# Appendix A. The second-order coalescence coefficient

Consider a nonrelativistic system of point particles with a spin-independent Hamiltonian $H$ and an eigenfunction $\psi$, $H\psi=E\psi$, taken in a fixed spin state. Hartree atomic units are used. Particles 1 and 2, with masses $m_1,m_2$ and charges $q_1,q_2$, are the coalescing pair, and

$$
M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M},\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad \mathbf R=\frac{m_1\mathbf r_1+m_2\mathbf r_2}{M}.
$$

The direction of $\mathbf r$ is $\Omega$, and $X$ collects $\mathbf R$ and the positions of all other particles. The spherical harmonics $Y_{lm}(\Omega)$ are orthonormal, and $\langle Y_{lm}|\phi\rangle$ denotes the integral of $Y_{lm}^*\phi$ over $\Omega$. Three premises are made.

1. The pair interaction is $v(r)=\gamma/(\mu r)+v_0+v_1r+\dots$ near $r=0$. For a Coulomb pair, $\gamma=\mu q_1q_2$ and all $v_j$ vanish.
2. $X$ lies in an open region where the other particles stay apart from each other and from $\mathbf R$. The electrostatic potential $\Phi$ produced by them and by any fixed charges is analytic at $\mathbf R$.
3. In this region $\psi$ has an expansion in integer powers of $r$ that may be differentiated term by term,

$$
\psi=\sum_{n\ge l}r^n\,\phi_n(\Omega,X). \tag{A1}
$$

Here $l\ge0$ is the lowest power whose coefficient does not vanish identically in the region.

## Problem 1. The fused particle

*Split $H$ into the relative motion of the pair, an operator $H'$ that does not involve $\mathbf r$, and a remainder that vanishes at $r=0$.*

**Solution.** The kinetic energy of the pair is $-\nabla_R^2/(2M)-\nabla_r^2/(2\mu)$. Since $\mathbf r_1=\mathbf R+(m_2/M)\mathbf r$ and $\mathbf r_2=\mathbf R-(m_1/M)\mathbf r$, the energy of the pair in the potential $\Phi$ is

$$
q_1\Phi(\mathbf r_1)+q_2\Phi(\mathbf r_2)=(q_1+q_2)\Phi(\mathbf R)+\frac{q_1m_2-q_2m_1}{M}\,\mathbf r\cdot\nabla\Phi(\mathbf R)+O(r^2).
$$

Let $H_{\rm rest}$ be the Hamiltonian of the other particles without the pair. Collecting the terms independent of $\mathbf r$ gives

$$
H'=-\frac{\nabla_R^2}{2M}+(q_1+q_2)\Phi(\mathbf R)+H_{\rm rest}+v_0 . \tag{A2}
$$

This is the Hamiltonian of one fused particle, of mass $M$ and charge $q_1+q_2$, together with all the others. By convention it includes the constant $v_0$. The full Hamiltonian is then

$$
H=-\frac{\nabla_r^2}{2\mu}+\frac{\gamma}{\mu r}+H'+W,\qquad W=\sum_{j\ge1}r^j\,w_j(\Omega,X). \tag{A3}
$$

The coefficient $w_1$ consists of $v_1$ and the dipole term of the expansion above. For identical particles $q_1m_2=q_2m_1$, and the dipole term vanishes.

## Problem 2. The leading wave and its cusp

*Derive a recurrence for the $\phi_n$. Find the angular form of $\phi_l$ and the first correction to it.*

**Solution.** Multiplying $H\psi=E\psi$ by $2\mu$ and using (A3) gives

$$
\nabla_r^2\psi=\left[\frac{2\gamma}{r}-2\mu(E-H')+2\mu W\right]\psi .
$$

Let $\hat L^2$ be the squared angular momentum of the relative motion, so that $\nabla_r^2(r^n\phi_n)=r^{n-2}[n(n+1)-\hat L^2]\phi_n$. The coefficients of $r^{n-2}$ on the two sides agree if

$$
[n(n+1)-\hat L^2]\,\phi_n=2\gamma\,\phi_{n-1}-2\mu(E-H')\,\phi_{n-2}+2\mu\sum_{j\ge1}w_j\,\phi_{n-2-j}, \tag{A4}
$$

where $\phi_n=0$ for $n<l$.

At $n=l$ the right side is zero, so $\hat L^2\phi_l=l(l+1)\phi_l$. The lowest power of $r$ therefore carries angular momentum $l$, and this partial wave is called the leading wave. Choose an $m$ for which $f(X)=\langle Y_{lm}|\phi_l\rangle$ is not identically zero, and define $a_1$ and $a_2$ by

$$
\langle Y_{lm}|\psi\rangle=r^l\left[f+a_1f\,r+a_2f\,r^2+O(r^3)\right]. \tag{A5}
$$

Thus $a_jf=\langle Y_{lm}|\phi_{l+j}\rangle$. These products are defined throughout the region, and the $a_j$ themselves are defined wherever $f\neq0$.

At $n=l+1$ the right side of (A4) is $2\gamma\phi_l$. Because $\hat L^2$ is Hermitian, projection on $Y_{lm}$ turns the bracket on the left into $(l+1)(l+2)-l(l+1)=2(l+1)$. The result is the cusp condition

$$
a_1=\frac{\gamma}{l+1}, \tag{A6}
$$

which contains neither $E$ nor $X$.

## Problem 3. The second-order coefficient

*Find $a_2$, specialise it to two electrons, and identify the step that requires the wave to be the leading one.*

**Solution.** Put $n=l+2$ in (A4). The sum over $j$ involves $\phi_{l-1},\phi_{l-2},\dots$, which all vanish. On projection the bracket on the left becomes $(l+2)(l+3)-l(l+1)=2(2l+3)$. The operator $H'$ acts on $X$ and not on $\Omega$, so it commutes with the projection. Hence

$$
2(2l+3)\,a_2f=2\gamma\,a_1f-2\mu(E-H')f .
$$

Inserting (A6) gives, under premises 1 to 3,

$$
\boxed{\;a_2f=\frac{1}{2l+3}\left[\frac{\gamma^2}{l+1}-\mu(E-H')\right]f\;} \tag{A7}
$$

The remainder $W$ has dropped out. The other particles enter through the action of $H'$ on the coalescence amplitude $f$.

For two electrons $\mu=\gamma=1/2$. Exchange of their positions reverses $\mathbf r$ and multiplies $Y_{lm}$ by $(-1)^l$, so a singlet pair contains even waves and a triplet pair odd waves. For a singlet with $l=0$ and a triplet with $l=1$, (A6) and (A7) read

$$
\begin{aligned}
\text{singlet:}\quad & a_1=\tfrac12, & a_2f&=\left[\tfrac1{12}-\tfrac16(E-H')\right]f,\\
\text{triplet:}\quad & a_1=\tfrac14, & a_2f&=\left[\tfrac1{40}-\tfrac1{10}(E-H')\right]f.
\end{aligned} \tag{A8}
$$

The restriction to the leading wave was used in discarding the sum over $j$. For the next wave, with angular momentum $l+1$, the second-order coefficient is fixed at $n=l+3$, where that sum contributes $2\mu w_1\phi_l$. The dipole part of $w_1$ changes the angular momentum by one unit, so this term can survive the projection and add to the right side of (A7).

## Problem 4. Dependence on state and position

*When is $a_2$ independent of $X$? Evaluate it for (a) a one-electron ion and (b) a model of two electrons that are bound to a nucleus and do not repel each other. In both cases the nucleus is clamped at the origin and has charge $Z$.*

**Solution.** Where $f\ne0$, define the local energy of the fused system, $E'(X)=(H'f)/f$. Equation (A7) becomes

$$
a_2(X)=\frac{1}{2l+3}\left[\frac{\gamma^2}{l+1}-\mu\big(E-E'(X)\big)\right].
$$

It follows that $a_2$ is constant in a region if and only if $f$ satisfies $H'f=E'f$ there with a constant $E'$. Even then $a_2$ depends on the state through $E-E'$.

(a) The pair is the electron and the nucleus, with $\mu=1$, $\gamma=-Z$ and $H'=0$. For principal quantum number $\nu$ the energy is $E=-Z^2/(2\nu^2)$, so

$$
a_2=\frac{Z^2}{2l+3}\left[\frac1{l+1}+\frac1{2\nu^2}\right].
$$

This gives $Z^2/2$ for 1s and $3Z^2/8$ for 2s. The same values follow from expanding the radial functions $e^{-Zr}$ and $(1-Zr/2)\,e^{-Zr/2}$. The two states share $a_1=-Z$ and differ in $a_2$.

(b) The pair is now the two electrons, with $v=0$ and hence $\gamma=0$. The ground state is the singlet $\psi=e^{-Z(r_1+r_2)}$, with $E=-Z^2$, $l=0$ and $f\propto e^{-2ZR}$. The fused particle has mass 2 and charge $-2$, so for $R>0$

$$
H'f=\left[-\frac14\nabla_R^2-\frac{2Z}{R}\right]f=\left[-Z^2+\frac ZR-\frac{2Z}{R}\right]f .
$$

Thus $(E-H')f=(Z/R)f$, and (A7) with $\mu=1/2$ gives

$$
a_2(R)=-\frac{Z}{6R}. \tag{A9}
$$

For a direct check, let $\theta$ be the angle between $\mathbf r$ and $\mathbf R$. Then

$$
r_1+r_2=\left|\mathbf R+\tfrac12\mathbf r\right|+\left|\mathbf R-\tfrac12\mathbf r\right|=2R+\frac{r^2\sin^2\theta}{4R}+O(r^4).
$$

The spherical average of $\sin^2\theta$ is $2/3$, so the average of $\psi$ is $e^{-2ZR}[1-Zr^2/(6R)+O(r^4)]$, in agreement with (A9). Within this single state, $a_2$ varies with the place at which the electrons meet.

## Problem 5. A pair of plane waves in jellium

*Jellium is an electron gas in a uniform neutralising background. Model a pair in it as two electrons on which the other electrons and the background act through a constant potential, set to zero, and through screening of the repulsion. Assume the Hulthén form*

$$
v(r)=\frac{\lambda}{e^{\lambda r}-1}=\frac1r-\frac\lambda2+\frac{\lambda^2r}{12}+\dots, \tag{A10}
$$

*with inverse screening length $\lambda$. Find $a_2$ for the scattering state that develops from plane waves with momenta $\mathbf k_1\neq\mathbf k_2$.*

**Solution.** Define the total momentum $\mathbf K=\mathbf k_1+\mathbf k_2$ and the relative momentum $\mathbf k=(\mathbf k_1-\mathbf k_2)/2$. The product of the plane waves is $e^{i\mathbf K\cdot\mathbf R}e^{i\mathbf k\cdot\mathbf r}$. The interaction does not involve $\mathbf R$, so the state is $\psi=e^{i\mathbf K\cdot\mathbf R}\chi(\mathbf r)$. The incident part of $\chi$ is $e^{i\mathbf k\cdot\mathbf r}\pm e^{-i\mathbf k\cdot\mathbf r}$, with the upper sign for the singlet. Since $v$ vanishes at infinity,

$$
E=\tfrac12\left(k_1^2+k_2^2\right)=\tfrac14K^2+k^2 .
$$

The central potential does not mix partial waves, so the leading wave has $l=0$ for the singlet and $l=1$ for the triplet.

From (A10), $\gamma=1/2$ and $v_0=-\lambda/2$, so that $H'=-\nabla_R^2/4-\lambda/2$. The amplitude $f\propto e^{i\mathbf K\cdot\mathbf R}$ is an eigenfunction of this operator, and

$$
(E-H')f=\left(k^2+\tfrac12\lambda\right)f .
$$

Equation (A8) gives the singlet and triplet coefficients

$$
a_2^{S}=\frac{1-\lambda}{12}-\frac{k^2}{6},\qquad a_2^{T}=\frac{1-2\lambda}{40}-\frac{k^2}{10}. \tag{A11}
$$

They are independent of $\mathbf R$ and $\mathbf K$, and they depend on the state through $k$. The bare Coulomb pair is the limit $\lambda\to0$.

The corresponding free waves are spherical Bessel functions, with $j_0(kr)=1-k^2r^2/6+\dots$ and $3j_1(kr)/(kr)=1-k^2r^2/10+\dots$. Dividing $1+a_1r+a_2r^2$ by these series defines the correlation factors

$$
J_S=1+\frac r2+\frac{1-\lambda}{12}\,r^2+O(r^3),\qquad J_T=1+\frac r4+\frac{1-2\lambda}{40}\,r^2+O(r^3).
$$

The momentum has cancelled. In this model, one correlation factor for each spin state, multiplying the free wave, reproduces $a_1$ and $a_2$ for every $k$.

## Problem 6. The singlet wave in closed form

*Solve the s-wave equation for the potential (A10). Confirm $a_2^S$ without the recurrence, and find the probability density at contact relative to that of the free pair.*

**Solution.** Write the s wave as $u(r)/r$, with $u(0)=0$ and $u'(0)=1$. Since $2\mu=1$, the radial equation is $u''+k^2u=vu$. Put $\kappa=k/\lambda$, $y=1-e^{-\lambda r}$ and $u=e^{ikr}g(y)$. With $dy/dr=\lambda(1-y)$ and $v=\lambda(1-y)/y$, the equation becomes

$$
y(1-y)\,g''-(1-2i\kappa)\,y\,g'-\frac{g}{\lambda}=0 .
$$

This is a hypergeometric equation whose parameters obey $\alpha+\beta=-2i\kappa$ and $\alpha\beta=1/\lambda$. With $\sigma=\sqrt{\kappa^2+1/\lambda}$ they are $\alpha=i(\sigma-\kappa)$ and $\beta=-i(\sigma+\kappa)$. The solution that meets the conditions at the origin is

$$
u=e^{ikr}\,\frac y\lambda\;{}_2F_1(1+\alpha,1+\beta;2;y). \tag{A12}
$$

The hypergeometric series begins $1+F_1y+F_2y^2$, where

$$
\lambda F_1=\frac{\lambda+1}{2}-ik,\qquad \lambda^2F_2=\lambda F_1\,\frac{4\lambda+1-4ik}{6}.
$$

Inserting $y=\lambda r-\lambda^2r^2/2+\lambda^3r^3/6+\dots$ gives

$$
\frac ur=e^{ikr}\left[1+\left(\frac12-ik\right)r+\left(\frac{1-\lambda}{12}-\frac{ik}{2}-\frac{2k^2}{3}\right)r^2+\dots\right].
$$

When the exponential is expanded, the imaginary terms cancel and

$$
\frac ur=1+\frac r2+\left(\frac{1-\lambda}{12}-\frac{k^2}{6}\right)r^2+O(r^3),
$$

which confirms $a_2^S$ in (A11).

For $r\to\infty$, Gauss's connection formula at $y=1$ yields

$$
u\to\frac{Ce^{ikr}+C^*e^{-ikr}}{\lambda},\qquad C=\frac{\Gamma(2i\kappa)}{\Gamma(1-\alpha)\,\Gamma(1-\beta)} .
$$

The free s wave, $\sin(kr)/(kr)$, equals 1 at contact. The interacting wave $N_ku/r$ has the same asymptotic amplitude if $N_k=1/(2\kappa|C|)$, so $N_k^2$ is the required ratio of contact densities. The identity $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$ for real $s$, together with $\sigma^2-\kappa^2=1/\lambda$, gives

$$
N_k^2=\frac{\pi}{k}\,\frac{\sinh2\pi\kappa}{\cosh2\pi\sigma-\cosh2\pi\kappa}. \tag{A13}
$$

## Problem 7. Pairs in the Fermi sea

*Let the jellium be the conduction electrons of a model doped semiconductor with one isotropic parabolic valley, unpolarised and at zero temperature. The density is $n_e$ = 2 × 10¹⁸ cm⁻³. Assume an effective mass $m^\ast$ of 0.2 electron masses, a relative permittivity $\varepsilon_r$ = 10 and a screening length of 2 nm. Evaluate $a_2$ across the Fermi sea. Then find the singlet pair density through order $r^2$, taking it as the sum of the densities of the pair states of Problem 5.*

**Solution.** The preceding formulas hold in effective atomic units. The unit of length is $a^\ast=\varepsilon_r a_0m_e/m^\ast$ = 2.65 nm, where $a_0$ is the Bohr radius and $m_e$ the electron mass. In these units the Fermi momentum is $k_F=(3\pi^2n_e)^{1/3}$ = 1.03, and $\lambda$ = 1.32. Because $k=|\mathbf k_1-\mathbf k_2|/2$, the relative momentum ranges from 0 to $k_F$. Equations (A11) and (A13) give the following values for the model, with $a_2$ in units of $1/a^{\ast2}$.

| $k/k_F$ | $a_2^S$, bare | $a_2^S$, screened | $a_2^T$, screened | $N_k^2$, screened |
|---|---|---|---|---|
| 1/4 | 0.0723 | -0.0380 | -0.0478 | 0.142 |
| 1/2 | 0.0390 | -0.0712 | -0.0677 | 0.181 |
| 3/4 | -0.0164 | -0.1266 | -0.1010 | 0.234 |
| 1 | -0.0939 | -0.2042 | -0.1475 | 0.291 |

The bare singlet coefficient changes sign at $k=1/\sqrt2$, which lies inside the allowed range at $k/k_F$ = 0.686. Screening lowers $a_2^S$ by $\lambda/12$ = 0.110 at every $k$. Since $\lambda>1$ here, both screened coefficients are negative for all pairs.

The separation $r$ is varied in the figure, which compares the singlet wave $u/r$ from (A12) with its expansion $1+r/2+a_2^Sr^2$ for $k=k_F/4$ and $k=k_F$, at $\lambda$ = 1.32 and $k_F$ = 1.03. Both waves leave contact along the same cusp line $1+r/2$, and the faster pair bends below it more strongly because its $a_2^S$ is more negative. The second-order term describes this splitting at small $r$, while higher orders become visible as $r$ approaches $a^\ast$.

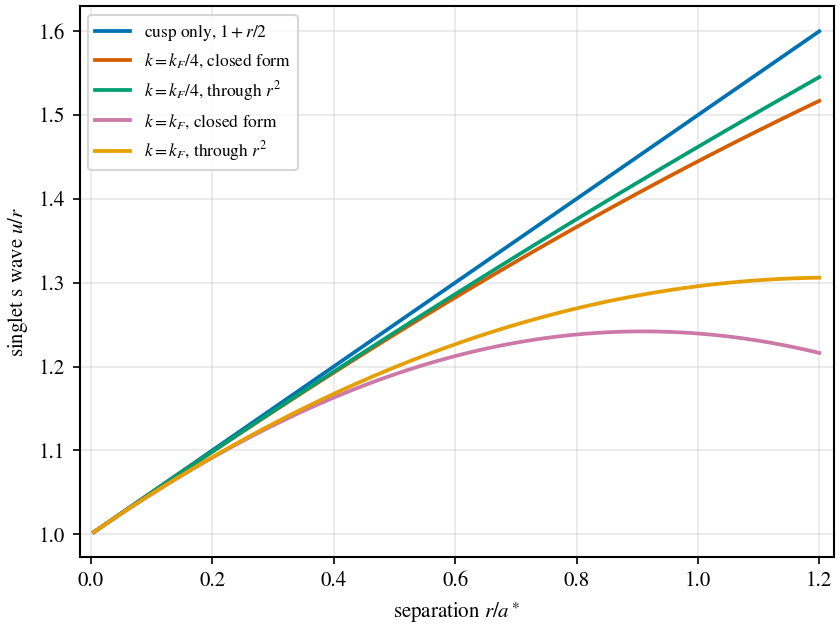

Each pair of distinct occupied orbitals supplies one singlet. The number of pairs with a given vector $\mathbf k$ is proportional to the overlap volume of two Fermi spheres whose centres are $2k$ apart. With $x=k/k_F$, the overlap is the fraction $1-\tfrac32x+\tfrac12x^3$ of one sphere. Multiplying by $x^2$ and normalising on $0\le x\le1$ gives the distribution

$$
p(x)=24x^2\left(1-\tfrac32x+\tfrac12x^3\right),\qquad \int_0^1x^2p(x)\,dx=\frac3{10}.
$$

In the spherical average of $|\psi|^2$, different partial waves do not interfere. The next singlet wave after $l=0$ has $l=2$ and first contributes at order $r^4$. One pair therefore contributes in proportion to

$$
N_k^2\left[1+\tfrac12r+a_2^Sr^2+\dots\right]^2=N_k^2\left[1+r+\left(\tfrac14+2a_2^S\right)r^2+O(r^3)\right].
$$

Summing over pairs gives the singlet pair density $\rho_S$:

$$
\frac{\rho_S(r)}{\rho_S(0)}=1+r+\left(\tfrac14+2\bar a_2\right)r^2+O(r^3),\qquad \bar a_2=\frac{1-\lambda}{12}-\frac{\overline{k^2}}{6}, \tag{A14}
$$

where the mean is weighted by the contact density,

$$
\overline{k^2}=k_F^2\,\frac{\int_0^1x^2\,p(x)\,N_{k_Fx}^2\,dx}{\int_0^1p(x)\,N_{k_Fx}^2\,dx}.
$$

Quadrature gives $\overline{k^2}/k_F^2$ = 0.336. This exceeds the unweighted value $3/10$, so the contact weight favours the faster pairs. The mean second-order coefficient is $\bar a_2$ = −0.0865, or −0.0124 nm⁻², and the coefficient of $r^2$ in (A14) is 0.0769, or 0.0110 nm⁻². The linear coefficient in (A14), $1/a^\ast$ = 0.378 nm⁻¹, is fixed by the cusp and is the same at every density and screening length, whereas the quadratic coefficient depends on both through $E-H'$.